# Electron plasma frequency and its dependence on geometry

## Result

A cold, neutral plasma has electron density $n$ and an equal density of singly charged positive ions. The electron mass is $m$, the ion mass is $M$, and the elementary charge is $e$. In SI units the electron and ion plasma frequencies are defined by

$$\omega_{pe}^2=\frac{ne^2}{\varepsilon_0 m},\qquad \omega_{pi}^2=\frac{ne^2}{\varepsilon_0 M},\qquad \omega_p^2=\omega_{pe}^2+\omega_{pi}^2 .$$

These are angular frequencies; the corresponding cycle frequency is $f=\omega/2\pi$.

Let the electrons be displaced as a whole against the ions, and let the body stand in vacuum. The displacement then oscillates at

$$\boxed{\;\omega^2=\frac{\omega_p^2}{d}\;}$$

where $d$ is the number of dimensions in which the body is bounded:

| Body | Direction of displacement | $d$ | Frequency |
|---|---|---|---|
| Plane slab | normal to the faces | 1 | $\omega_p$ |
| Long circular cylinder | transverse to the axis | 2 | $\omega_p/\sqrt2$ |
| Sphere | any | 3 | $\omega_p/\sqrt3$ |

For immobile ions, $M\to\infty$ and $\omega_p$ becomes $\omega_{pe}$.

With the electron Debye length defined by $\lambda_{De}^2=\varepsilon_0 kT_e/(ne^2)$, the density cancels from the product

$$\omega_{pe}\lambda_{De}=\sqrt{\frac{ne^2}{\varepsilon_0 m}\,\frac{\varepsilon_0 kT_e}{ne^2}}=\sqrt{\frac{kT_e}{m}} .$$

An electron with the speed $\sqrt{kT_e/m}$ therefore travels one Debye length in the time $1/\omega_{pe}$. In the same way, $\omega_{pi}\lambda_{De}=\sqrt{kT_e/M}$.

## Values for an oxygen plasma

Take a model oxygen plasma that contains electrons and O₂⁺ ions as its charged species. The density is 10¹⁷ m⁻³ and the ion mass is 32 amu. The electron temperature is an assumed parameter, $kT_e=$ 3 eV. It enters the Debye length and the two speeds below, but not the frequencies.

| Quantity | Value |
|---|---|
| $\omega_{pe}$ | 1.78 × 10¹⁰ rad/s |
| $\omega_{pe}/2\pi$ | 2.84 GHz |
| $\omega_{pi}$ for O₂⁺ | 7.39 × 10⁷ rad/s |
| $\omega_{pi}/2\pi$ for O₂⁺ | 11.8 MHz |
| Slab mode, $\omega_p/2\pi$ | 2.84 GHz |
| Cylinder mode, $\omega_p/(2\pi\sqrt2)$ | 2.01 GHz |
| Sphere mode, $\omega_p/(2\pi\sqrt3)$ | 1.64 GHz |
| $\lambda_{De}$ | 40.7 µm |
| $\omega_{pe}\lambda_{De}$ | 7.26 × 10⁵ m/s |
| $\omega_{pi}\lambda_{De}$ | 3010 m/s |

The ratio of the two plasma frequencies is $\omega_{pe}/\omega_{pi}=\sqrt{M/m}=$ 242. Letting the ions move raises each mode frequency by the factor $\sqrt{1+m/M}$, a relative increase of 8.57 × 10⁻⁶.

The O₂⁺ plasma frequency is thus a term in $\omega_p^2$. It is not a second resonance of the freely moving cold slab. It would be the slab frequency if the electrons were held fixed and the ions were displaced, as the limit $m\to\infty$ of the result shows.

## First derivation: forces between displaced charge bodies

This route finds the field of the displaced charges from Gauss's law and then applies Newton's second law to both species.

**Field of one uniformly charged body.** Let $\mathbf r$ be the position measured from the midplane, axis or centre, in the bounded dimensions. Let $R$ be the half-thickness of the slab or the radius of the cylinder or sphere. A Gaussian surface at distance $r<R$ encloses a volume which, divided by the area of that surface, gives

$$\text{slab: }\frac{2r}{2}=r,\qquad \text{cylinder: }\frac{\pi r^2}{2\pi r}=\frac r2,\qquad \text{sphere: }\frac{4\pi r^3/3}{4\pi r^2}=\frac r3 .$$

The volume is counted per unit face area for the slab and per unit length for the cylinder. For a uniform charge density $\rho$, symmetry and Gauss's law therefore give the interior field

$$\mathbf E=\frac{\rho\,\mathbf r}{d\,\varepsilon_0}.$$

**Field of two displaced bodies.** Displace the ion body, of charge density $+ne$, by $\boldsymbol\xi_i$. Displace the electron body, of charge density $-ne$, by $\boldsymbol\xi_e$. Both displacements lie along the direction given in the first table. Where the bodies overlap, the two interior fields add to

$$\mathbf E=\frac{ne}{d\varepsilon_0}\left[(\mathbf r-\boldsymbol\xi_i)-(\mathbf r-\boldsymbol\xi_e)\right]=\frac{ne}{d\varepsilon_0}\,\mathbf s,\qquad \mathbf s=\boldsymbol\xi_e-\boldsymbol\xi_i .$$

The position $\mathbf r$ has cancelled, so the field is uniform throughout the overlap. It points along the electron displacement, and the force $-e\mathbf E$ pulls the electrons back.

**Particles outside the overlap.** The displaced bodies fail to overlap in edge layers whose thickness is at most of order $s$. These layers hold a fraction of order $s/R$ of the particles. The field in them is itself of order $s$, because it is the difference of two continuous fields of identical shape, with bounded slopes on each side of the edge, shifted by $s$. Their contribution changes the mean force at order $s^2$ and drops out of the linear equation of motion.

For the slab the correction can be written down. Take $0<s<2R$. The field is $nes/\varepsilon_0$ over the overlap length $2R-s$ and falls linearly to zero across the electron layer of thickness $s$. The mean field on the electrons is

$$\bar E=\frac{nes}{\varepsilon_0}\,\frac{(2R-s)+s/2}{2R}=\frac{nes}{\varepsilon_0}\left(1-\frac{s}{4R}\right),$$

which reduces to $nes/\varepsilon_0$ to first order in $s$.

**Equations of motion.** To first order in the displacements,

$$m\ddot{\boldsymbol\xi}_e=-e\mathbf E=-\frac{ne^2}{d\varepsilon_0}(\boldsymbol\xi_e-\boldsymbol\xi_i),\qquad
M\ddot{\boldsymbol\xi}_i=+e\mathbf E=+\frac{ne^2}{d\varepsilon_0}(\boldsymbol\xi_e-\boldsymbol\xi_i).$$

All electrons in the overlap have the same acceleration, and so do all ions there. An initially rigid displacement consequently remains rigid in this linear description.

Dividing by the masses and subtracting the second equation from the first gives

$$\ddot{\mathbf s}=-\frac{1}{d}\left(\frac{ne^2}{\varepsilon_0m}+\frac{ne^2}{\varepsilon_0M}\right)\mathbf s=-\frac{\omega_p^2}{d}\,\mathbf s .$$

This is the equation of a harmonic oscillator with $\omega^2=\omega_p^2/d$. If the bodies are released at rest with separation $\mathbf s_0$, then $\mathbf s=\mathbf s_0\cos\omega t$.

**The other degree of freedom.** Adding the equations of motion gives $m\ddot{\boldsymbol\xi}_e+M\ddot{\boldsymbol\xi}_i=0$. The centre of mass is not accelerated, so the second squared frequency of the pair is zero. With the centre of mass at rest at the origin,

$$\boldsymbol\xi_e=\frac{M}{m+M}\,\mathbf s,\qquad \boldsymbol\xi_i=-\frac{m}{m+M}\,\mathbf s .$$

The species move in opposite directions, and the ion amplitude is $m/M$ times the electron amplitude. This accounts for the two frequencies of the pair: zero for common translation and $\omega_p/\sqrt d$ for relative motion. $\blacksquare$

## Second derivation: permittivity and boundary conditions

This route treats the plasma as a dielectric and looks for an oscillating field that persists without an applied field. It does not use the interior field of a charged body.

**Permittivity.** Let all oscillating quantities vary as $e^{-i\omega t}$ with $\omega\ne0$. In a local field $\mathbf E$, the linear equations of motion are $-\omega^2m\boldsymbol\xi_e=-e\mathbf E$ and $-\omega^2M\boldsymbol\xi_i=e\mathbf E$. Hence

$$\boldsymbol\xi_e=\frac{e\mathbf E}{m\omega^2},\qquad \boldsymbol\xi_i=-\frac{e\mathbf E}{M\omega^2}.$$

The polarisation is the dipole moment per volume,

$$\mathbf P=ne(\boldsymbol\xi_i-\boldsymbol\xi_e)=-\frac{ne^2}{\omega^2}\left(\frac1m+\frac1M\right)\mathbf E .$$

From $\mathbf D=\varepsilon_0\mathbf E+\mathbf P=\varepsilon_0\varepsilon_r\mathbf E$ follows the relative permittivity

$$\varepsilon_r(\omega)=1-\frac{\omega_p^2}{\omega^2}.$$

All charge displaced in the plasma is contained in $\mathbf P$. There is no further free charge, so $\nabla\cdot\mathbf D=0$, and the normal component of $\mathbf D$ is continuous at the edge.

**Potentials.** In the electrostatic description $\mathbf E=-\nabla\phi$. Choose $x$ along the oscillation. A uniform interior field of amplitude $E_0$ has the potential

$$\phi_{\rm in}=-E_0x .$$

Outside, the potential must satisfy Laplace's equation, have the same angular dependence, and contain no applied field. For all three bodies it is

$$\phi_{\rm out}=-B\,\frac{x}{r^d}.$$

For the cylinder this is a line-dipole potential, and for the sphere a point-dipole potential. For the slab, $r=|x|$, so $x/r=\pm1$: the potential is constant on each side and the exterior field vanishes.

**Matching at the edge.** Continuity of the potential at $r=R$ requires

$$E_0=\frac{B}{R^d}.$$

Write $x=r\cos\theta$, with $\cos\theta=\pm1$ for the slab. The radial derivatives are

$$\frac{\partial\phi_{\rm in}}{\partial r}=-E_0\cos\theta,\qquad
\frac{\partial\phi_{\rm out}}{\partial r}=-B(1-d)\,r^{-d}\cos\theta .$$

Continuity of the normal component of $\mathbf D$ requires $\varepsilon_r\,\partial_r\phi_{\rm in}=\partial_r\phi_{\rm out}$ at $r=R$, that is

$$\varepsilon_rE_0=(1-d)\frac{B}{R^d}=(1-d)E_0 .$$

A field with $E_0\ne0$ can therefore persist if

$$\varepsilon_r(\omega)=1-d .$$

The required permittivity is $0$ for the slab, $-1$ for the cylinder and $-2$ for the sphere. Inserting the plasma permittivity gives

$$1-\frac{\omega_p^2}{\omega^2}=1-d\quad\Longrightarrow\quad \omega^2=\frac{\omega_p^2}{d}. \qquad\blacksquare$$

The rising permittivity curve meets the sphere's required value first, then the cylinder's, and finally the slab's at $\omega=\omega_p$. The curve is $\varepsilon_r(\omega)$ against $\omega/\omega_p$, and the horizontal lines mark $1-d$ for the three bodies. In this scaled frequency the curve is the same for every density and ion mass.

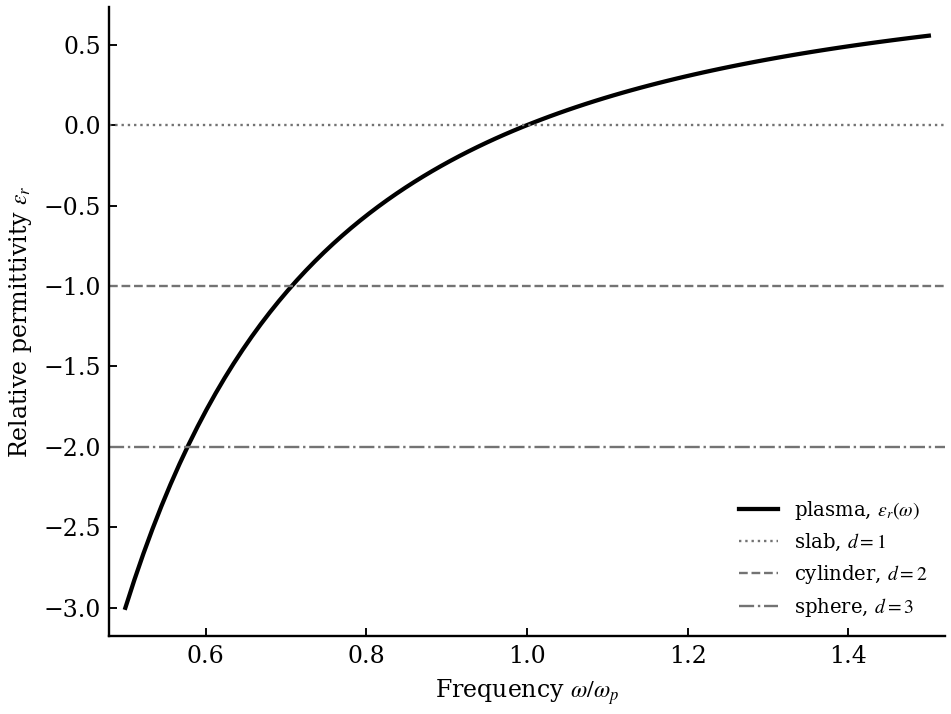

**Recovery of the restoring field.** At the resonance, $\mathbf P=\varepsilon_0(\varepsilon_r-1)\mathbf E=-d\varepsilon_0\mathbf E$. Since $\mathbf P=-ne\mathbf s$, this gives $\mathbf E=ne\mathbf s/(d\varepsilon_0)$. The boundary-value problem thus returns the field that the first route obtained by superposing charge bodies.

## Density from a resonance

With the reduced mass $\mu=mM/(m+M)$, the sum of the squared plasma frequencies is $\omega_p^2=ne^2/(\varepsilon_0\mu)$. Solving the result for the density gives

$$n=\frac{d\,\varepsilon_0\,\mu\,\omega^2}{e^2}.$$

Suppose that a long cylindrical column of the model oxygen plasma has its uniform transverse mode at 2 GHz. With $d=2$ the density is 9.92 × 10¹⁶ m⁻³. The slab formula, with $d=1$, would assign 4.96 × 10¹⁶ m⁻³ to the same reading, half the density of the column. For a sphere, the slab formula would give one third of the density.

## What each route assumes

**Premises common to both routes**

- The unperturbed plasma is uniform and neutral, has a sharp edge, and is surrounded by vacuum.
- The ions are singly charged and of one kind.
- Thermal pressure, collisions and a static magnetic field are absent from the equations of motion.
- The motion is linear in the displacement, and the particle speeds are nonrelativistic.
- The slab is unbounded parallel to its faces, and the cylinder is unbounded along its axis. The motion does not vary in these directions.
- The electric field is electrostatic.

For the slab, the last premise is consistent with the full Maxwell equations. The particle current density is $\mathbf J=-ne\dot{\mathbf s}$, and the field found above gives

$$\mathbf J+\varepsilon_0\frac{\partial\mathbf E}{\partial t}=-ne\dot{\mathbf s}\left(1-\frac1d\right).$$

At $d=1$ the right-hand side is zero, so the slab oscillation satisfies the Ampère–Maxwell law with zero magnetic field. Its electric field is normal to the faces and does not vary along them, so it has no curl and Faraday's law is satisfied as well.

For the cylinder and sphere the sum does not vanish. There the electrostatic premise takes the form $\omega R/c\ll1$, where $c$ is the speed of light. For an assumed radius of 2 mm in the model oxygen plasma, $\omega R/c$ is 0.0842 for the cylinder and 0.0687 for the sphere, both below one tenth.

**Premises particular to the first route**

- Each species is displaced as a rigid body, with $s\ll R$.
- The field is built from two uniformly charged bodies of the same shape.
- The motion is followed in time. Free translation of the centre of mass therefore appears alongside the oscillation.

**Premises particular to the second route**

- The motion is harmonic with $\omega\ne0$. Free translation is thereby excluded from the start.
- The particles respond to the local field through a permittivity that depends on frequency but not on position inside the body.
- The boundary conditions are applied at the undisplaced edge $r=R$, and the displaced edge charge is represented by the discontinuity of $\mathbf P$.
- The interior field is taken as uniform, which selects the mode with the angular dependence $\cos\theta$.

The first route obtains the factor $1/d$ from the ratio of enclosed volume to surface area. The second obtains it from the radial decay of the exterior potential. Under their common premises, both give $\omega=\omega_p/\sqrt d$.